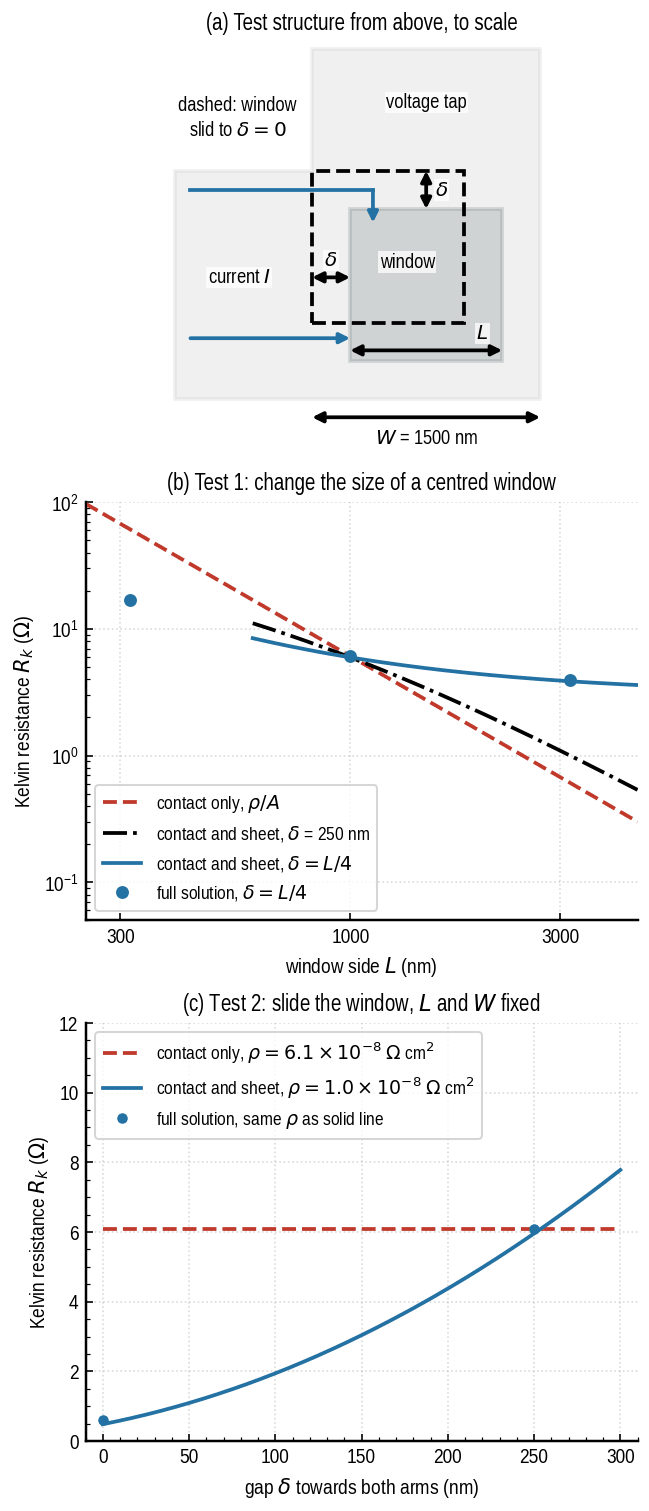

# One reading, two culprits

A metal contact touches a thin conducting layer through a square window 1000 nm wide. Current enters from the left and leaves upwards into the metal, while a side arm that carries no net current senses the voltage. Voltage divided by current gives about 6 Ω. What is resisting?

Perhaps only the contact does. Or the contact is six times better, and the rest of the reading comes from the layer around it. In panel (a), follow the upper blue arrow: this current arrives above the window and must turn down through bare layer to reach it. That costs voltage, and the side arm, which reports the average across its whole mouth, picks it up.

Both explanations fit the one reading. A second device must separate them, but which one?

## A bigger window?

If the contact alone matters, resistance falls as one over the window's area: the red dashed line in panel (b). Suppose you enlarge the window but keep the gap $\delta$ at 250 nm. The rival prediction is now the black line, and it falls too. Even at 3000 nm the two differ by less than a factor of two.

Enlarge the gap in proportion, and the rival becomes the blue curve. At 3000 nm it lies nearly six times above the red line. The same larger window gives a weak test or a strong one, depending on what happens to the empty space beside it.

## Or the same window, moved?

Panel (c) suggests something cleaner: leave every size alone and slide the window. A contact-only resistance cannot care where the window sits. The blue curve cares a great deal: moving from a gap of 200 nm to one of 250 nm raises it from about 4.4 to 6 Ω, roughly a third.

So here is the plan. Build identical windows in identical arms, with gaps from 50 to 250 nm in steps of 50 nm. Make several copies of each and scatter them over the chip, so that a gradual change in contact quality across it cannot pass for an effect of position. Then plot resistance against gap. An alignment error shared by all the devices would shift the gaps, but it could not turn the flat red prediction into a rising one.

These predictions come from a model of a thin, uniform layer with typical values for a silicon chip; the lines that include the layer are estimates, and the dots are full numerical solutions.

The dot at zero gap holds a surprise. The better contact by itself would give 1 Ω, yet the dot lies clearly lower. The side arm's mouth is wider than the window, so its average now includes a quiet stretch of layer beyond the window's far edge. Sliding the window can tell you which explanation is right; finding the contact's true resistance still takes the full calculation.